# Fixed-angle bend: radius of least total loss

## Model and conventions

- Arc of radius $R$, fixed angle $\theta$ in radians, length $\theta R$.
- Loss per length: $\alpha(R)=a_0+Ke^{-cR}$, with constants $a_0,K,c>0$. Both $a_0$ and $K$ are in dB per length, and $c$ is an inverse length.
- Total arc loss in dB: $A(R)=\theta R\,(a_0+Ke^{-cR})$. Losses at the ends of the arc are left out of the model.

## Dimensional analysis

Count the dB as a dimension of its own. Then $x=cR$ and $\rho=a_0/K$ are the dimensionless groups besides $\theta$, and

$$A=\frac{\theta K}{c}f(x),\qquad f(x)=x(\rho+e^{-x}).$$

The prefactor does not move a stationary point, so $cR_*$ depends on $\rho$ alone.

## The minimum

$$f'=\rho+(1-x)e^{-x},\qquad f''=(x-2)e^{-x}.$$

- $f'$ is positive at $x=0$, tends to $\rho>0$ at large $x$, and has its lowest value $\rho-e^{-2}$ at $x=2$.
- $\rho<e^{-2}$: $f'$ changes sign twice, giving a maximum at $x<2$ and a minimum at $x_*>2$.
- $\rho=e^{-2}$: the two merge into an inflection at $x=2$.
- $\rho>e^{-2}$: $A$ rises monotonically with $R$.

With $u=x-1$, $f'=0$ reads $(-u)e^{-u}=-e\rho$. The minimum has $u>1$, which selects the lower Lambert branch ($we^w=z$, $w\le-1$):

$$\boxed{R_*=\frac{1-W_{-1}(-e\,a_0/K)}{c},\qquad \frac{a_0}{K}<e^{-2}}$$

This minimum is local, since $A\to0$ as $R\to0$. Let $R_1$ be the radius below the maximum at which $A(R_1)=A(R_*)$. Over all $R>R_1$, $R_*$ gives the least loss.

At the minimum $e^{-x_*}=\rho/(x_*-1)$. Hence

$$A_*=\frac{\theta a_0}{c}\,\frac{x_*^2}{x_*-1},\qquad \frac{Ke^{-cR_*}}{\alpha(R_*)}=\frac1{x_*}.$$

The bend term supplies the fraction $1/x_*$ of the loss.

## Regimes in $R$

- **Small $cR$:** $A=\theta R(a_0+K)-\theta KcR^2+\dots$
- **Large $cR$:** $A=\theta a_0R\,[1+(K/a_0)e^{-cR}]$, where the second term in the bracket is the correction.
- **Crossover:** the two loss rates are equal at $cR_\times=\ln(K/a_0)$. The minimum lies beyond it:

$$c(R_*-R_\times)=\ln(x_*-1)>0.$$

- **Near $R_*$:** since $f''/f=(x_*-2)/x_*^2$ there, the leading relative excess loss is $\tfrac12(x_*-2)(\Delta R/R_*)^2$.

## Regimes in $a_0$ and $K$

**Small $a_0/K$.** Put $\ell=\ln(K/a_0)-1$. The stationary condition becomes $u=\ell+\ln u$. Iterating from $u\approx\ell$ gives

$$cR_*=1+\ell+\ln\ell+\frac{\ln\ell}{\ell}+O\!\left(\frac{\ln^2\ell}{\ell^2}\right).$$

Thus $R_*$ grows logarithmically as $a_0\to0$ or $K\to\infty$.

**Near threshold.** Put $\rho=e^{-2}(1-\varepsilon)$ and $u=1+\delta$. Then $1-\varepsilon=(1+\delta)e^{-\delta}$, so $\varepsilon=\delta^2/2-\delta^3/3+O(\delta^4)$. Inverting on the positive branch:

$$cR_*=2+\sqrt{2\varepsilon}+\tfrac23\varepsilon+O(\varepsilon^{3/2}).$$

**Between the limits.** Differentiating $\ln\rho=\ln(x_*-1)-x_*$ gives

$$\frac{dx_*}{d\ln\rho}=-\frac{x_*-1}{x_*-2}.$$

The slope diverges at threshold and tends to $-1$ for small $\rho$. For the loss, at fixed $K$ and $c$,

$$\frac{d\ln A_*}{d\ln a_0}=1-\frac1{x_*}.$$

## Regimes in $c$ and $\theta$

At fixed $a_0$ and $K$, both $R_*$ and $A_*$ scale as $1/c$ throughout. The angle leaves $R_*$ unchanged, and $A_*\propto\theta$. Neither parameter has a crossover of its own.

## Numbers: model germanium guide turn

Wavelength 5 µm, $a_0=$ 3 dB/cm, $\theta=\pi/2$. Assumed bend parameters: $K=$ 10000 dB/cm and $c=$ 0.1 µm⁻¹. The results belong to this model.

- $a_0/K=$ 3.00 × 10⁻⁴, below the threshold $e^{-2}=$ 0.135.
- Equal loss rates: $R_\times=$ 81.1 µm.
- Minimum: $R_*=$ 103 µm, with $A_*=$ 0.0540 dB.
- Lower end of the range in which $R_*$ is best: $R_1=$ 0.0345 µm, which is below the wavelength.

The total loss reaches its minimum at a larger radius than the one where its two contributions cross. The curves show $A(R)$ and these contributions, $\theta Ra_0$ and $\theta RKe^{-cR}$, with $\theta=\pi/2$, $a_0=$ 3 dB/cm, $K=$ 10000 dB/cm and $c=$ 0.1 µm⁻¹ held fixed. Vertical lines mark the crossing at $R_\times$ and the minimum at $R_*$.

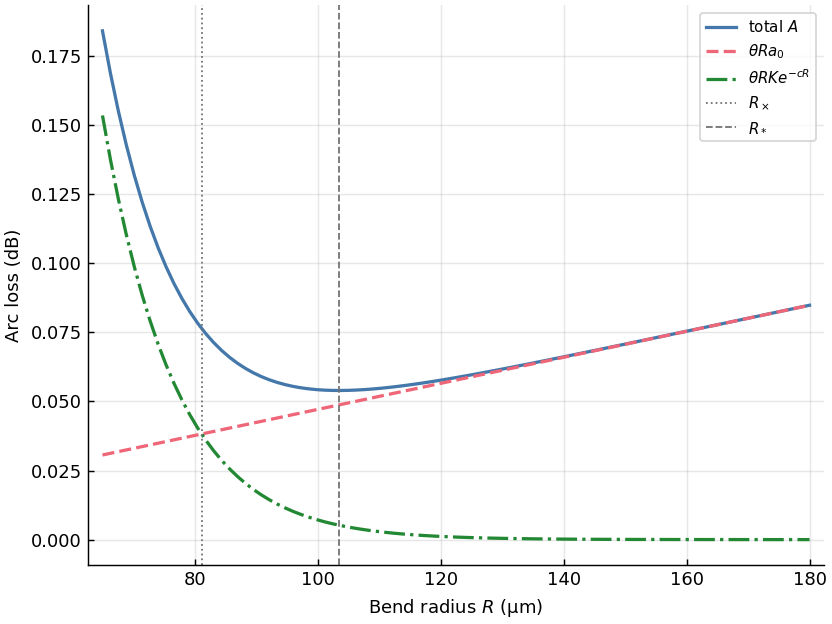

Changing $K$ tenfold either way, with the other parameters fixed:

| Bend prefactor | $R_*$ (µm) | $R_*$ from logarithmic expansion (µm) | $A_*$ (dB) | Bend fraction $1/x_*$ |
|---|---|---|---|---|
| $K/10$ | 77.1 | 77.1 | 0.0418 | 0.130 |
| $K$ | 103 | 103 | 0.0540 | 0.0966 |
| $10K$ | 129 | 129 | 0.0659 | 0.0776 |

From the first row to the last, $K$ grows by a factor of 100, while $R_*$ grows by a factor of 1.67.